# Supply voltage minimising energy–delay products

## Statement

Let a CMOS gate run from a supply voltage $V$, with transistors of threshold voltage $V_T>0$. Its switching energy $E$ and delay $D$ are taken to follow

$$E = C V^2,\qquad D = K\,\frac{V}{(V-V_T)^{\alpha}},\qquad V>V_T,$$

where $C$, $K$, $V_T$ and $\alpha$ are positive and independent of $V$. For a weight $m>0$ define

$$P_m(V)=E\,D^m,\qquad d = 2+m-m\alpha .$$

**Minimum.** If $d>0$, $P_m$ has a single minimum on $V>V_T$, at

$$\boxed{V^* = \frac{(2+m)\,V_T}{2+m-m\alpha}}$$

The two lowest integer weights give

$$V^*_{m=1}=\frac{3V_T}{3-\alpha}\quad(\alpha<3),\qquad V^*_{m=2}=\frac{2V_T}{2-\alpha}\quad(\alpha<2).$$

**No minimum.** If $d\le 0$, $P_m$ falls throughout $V>V_T$ and has no minimum there.

**Least value.** For $d>0$,

$$P_m(V^*) = C K^m\,V_T^{\,d}\;\frac{(2+m)^{2+m}}{(m\alpha)^{m\alpha}\,d^{\,d}} .$$

**Sensitivity.** With $\delta=\ln(V/V^*)$ and $d>0$,

$$\ln\frac{P_m(V)}{P_m(V^*)} = \frac{(2+m)\,d}{2m\alpha}\,\delta^2 + O(\delta^3).$$

## Premises and conventions

1. The gate drives a fixed capacitance $C$ between its output and ground. The output swings fully between 0 and $V$.
2. Leakage and direct current from supply to ground are set to zero. $E$ is the energy drawn from the supply in one cycle of charging and discharging.
3. $D$ is the time in which the output falls from $V$ to $V/2$ after the input has stepped from 0 to $V$.
4. During this fall the n-channel transistor carries the constant current $I=B(V-V_T)^{\alpha}$, and the p-channel transistor carries none. This is the alpha-power law for the saturated drain current at gate–source voltage $V$.
5. $B$, $C$, $V_T$ and $\alpha$ do not change with $V$.

## Proof

### Step 1: energy and delay

While the output rises from 0 to $V$, the supply delivers the charge $C\,dv$ at the voltage $V$ for each increment $dv$. While the output falls, the supply delivers no charge. Hence

$$E=\int_0^V V\,C\,dv = CV^2 .$$

During the fall, the current $I$ removes the charge $C\,dv$ in the time $C\,dv/I$. Since $I$ is constant,

$$D=\int_{V/2}^{V}\frac{C}{I}\,dv=\frac{CV}{2I}=\frac{C}{2B}\,\frac{V}{(V-V_T)^{\alpha}} .$$

This is the stated form with $K=C/(2B)$.

### Step 2: the product and its slope

Substituting both expressions gives

$$P_m = C K^m\,\frac{V^{2+m}}{(V-V_T)^{m\alpha}} .$$

For $V>V_T$ this is positive, so its logarithm exists and has its minimum at the same voltage:

$$\ln P_m = \ln(CK^m)+(2+m)\ln V-m\alpha\ln(V-V_T).$$

Differentiation removes the constant:

$$\frac{d\ln P_m}{dV}=\frac{2+m}{V}-\frac{m\alpha}{V-V_T}.$$

Over the common denominator, the numerator is

$$(2+m)(V-V_T)-m\alpha V=(2+m-m\alpha)V-(2+m)V_T,$$

so that

$$\frac{d\ln P_m}{dV}=\frac{d\,V-(2+m)V_T}{V\,(V-V_T)} .$$

Here $d$ in the numerator on the right is the constant $2+m-m\alpha$.

### Step 3: sign of the slope

The denominator $V(V-V_T)$ is positive for $V>V_T$. The sign of the slope is therefore that of the numerator, which is linear in $V$.

*Case $d>0$.* The numerator vanishes at $V^*=(2+m)V_T/d$. This voltage lies in the permitted range, because

$$V^*-V_T=\frac{(2+m)-d}{d}\,V_T=\frac{m\alpha}{d}\,V_T>0 .$$

The numerator is negative below $V^*$ and positive above it. Thus $P_m$ falls strictly up to $V^*$ and rises strictly beyond it, which makes $V^*$ the single minimum on the whole range $V>V_T$.

*Case $d\le0$.* Now $dV\le0$ and $-(2+m)V_T<0$, so the numerator is negative at every permitted voltage. Any supply voltage can then be bettered by a higher one, and no minimum exists.

### Step 4: least value

Insert $V^*=(2+m)V_T/d$ and $V^*-V_T=m\alpha V_T/d$ into the product:

$$\frac{(V^*)^{2+m}}{(V^*-V_T)^{m\alpha}}
=\frac{(2+m)^{2+m}}{(m\alpha)^{m\alpha}}\left(\frac{V_T}{d}\right)^{2+m-m\alpha}.$$

The last exponent equals $d$. Multiplication by $CK^m$ gives the stated least value.

### Step 5: sensitivity

Let $s=\ln V$, so that $d/ds=V\,d/dV$. The slope from Step 2 becomes

$$\frac{d\ln P_m}{ds}=2+m-m\alpha\,\frac{V}{V-V_T}.$$

Since $\dfrac{d}{dV}\dfrac{V}{V-V_T}=-\dfrac{V_T}{(V-V_T)^2}$, a second differentiation gives

$$\frac{d^2\ln P_m}{ds^2}=m\alpha\,\frac{V\,V_T}{(V-V_T)^2}.$$

At $V=V^*$ this equals

$$m\alpha\cdot\frac{2+m}{d}\cdot\frac{d^2}{(m\alpha)^2}=\frac{(2+m)\,d}{m\alpha}.$$

The first derivative vanishes at $V^*$, so Taylor's theorem in $\delta=s-\ln V^*$ yields the stated quadratic term. $\blacksquare$

## Consequences

**Independence of prefactors.** $C$ and $K$ do not enter $V^*$. Multiplying the energy or the delay by a positive factor independent of $V$ leaves the optimum where it is.

**Effect of the weight.** Dividing numerator and denominator of $V^*$ by $2+m$ gives

$$\frac{V^*}{V_T}=\left[1-\frac{\alpha m}{2+m}\right]^{-1}.$$

The fraction $m/(2+m)$ has the derivative $2/(2+m)^2>0$. A larger weight on delay therefore raises the optimum supply, as long as $d>0$. For $\alpha>1$ that condition reads $m<2/(\alpha-1)$; for $\alpha\le1$ it holds for every $m>0$.

**Rate of exchange.** At the optimum $d\ln E+m\,d\ln D=0$, hence

$$\frac{d\ln E}{d\ln D}=-m .$$

To first order, a small fractional reduction of delay costs $m$ times that fraction in energy.

**Supply ceiling.** Suppose that $V$ may not exceed $V_{\max}>V_T$. If $d>0$, the least product on $V_T<V\le V_{\max}$ occurs at the smaller of $V^*$ and $V_{\max}$. If $d\le0$, it occurs at $V_{\max}$. Both statements follow from the signs in Step 3.

## Numerical illustration

Take a model gate with $\alpha=$ 1.3 and $V_T=$ 0.35 V. A minimum exists for weights $m$ below $2/(\alpha-1)=$ 6.67, which admits both $m=1$ and $m=2$.

For the product $ED$,

$$V_1=\frac{3V_T}{3-\alpha},$$

which is 0.618 V. For the product $ED^2$,

$$V_2=\frac{2V_T}{2-\alpha},$$

which is 1.00 V. The following ratios compare operation at $V_1$ with operation at $V_2$; the prefactors $C$ and $K$ cancel.

| Quantity | Value at $V_1$ divided by value at $V_2$ |
|---|---|
| $E$ | 0.381 |
| $D$ | 1.96 |
| $ED$ | 0.747 |
| $ED^2$ | 1.46 |

The lower supply gives the smaller $ED$, and the higher supply gives the smaller $ED^2$, as the two minima require.

The ratio $P_m(V)/P_m(V^*)$ is plotted against the supply voltage for $m=1$ and $m=2$, with $\alpha=$ 1.3 and $V_T=$ 0.35 V held fixed. Each curve has its single minimum at the marked voltage, $V_1$ or $V_2$. Between these two voltages $ED$ rises while $ED^2$ still falls.

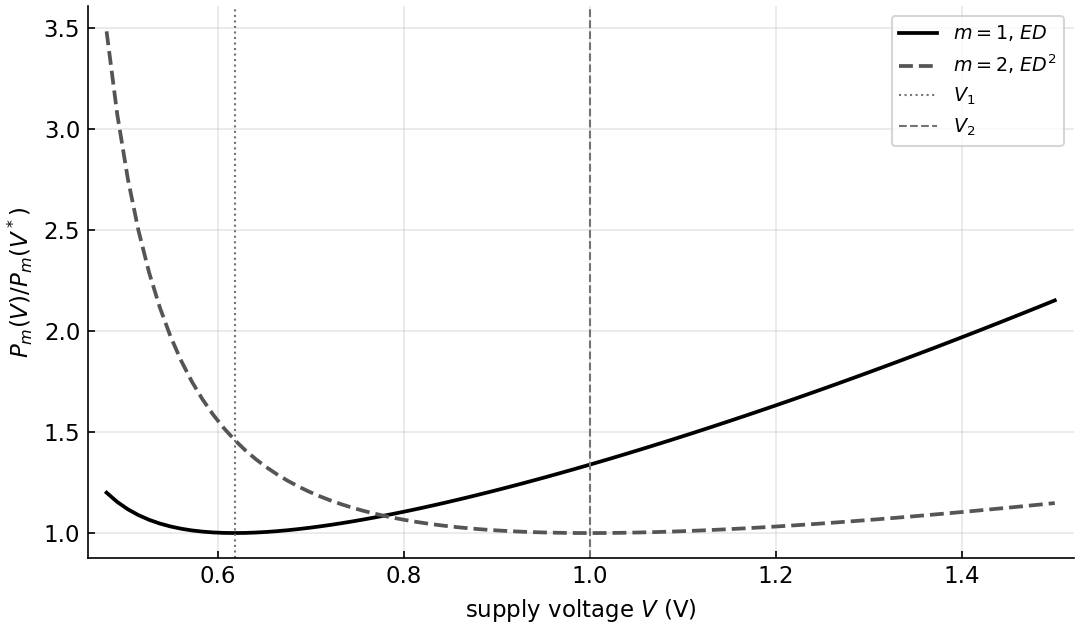

For $m=1$, raising the supply to 1.1 times $V_1$ increases $ED$ by 1.61 %. The corresponding value of $\ln(P_1/P_1(V_1))$ is 0.0160, while the quadratic term alone gives 0.0178.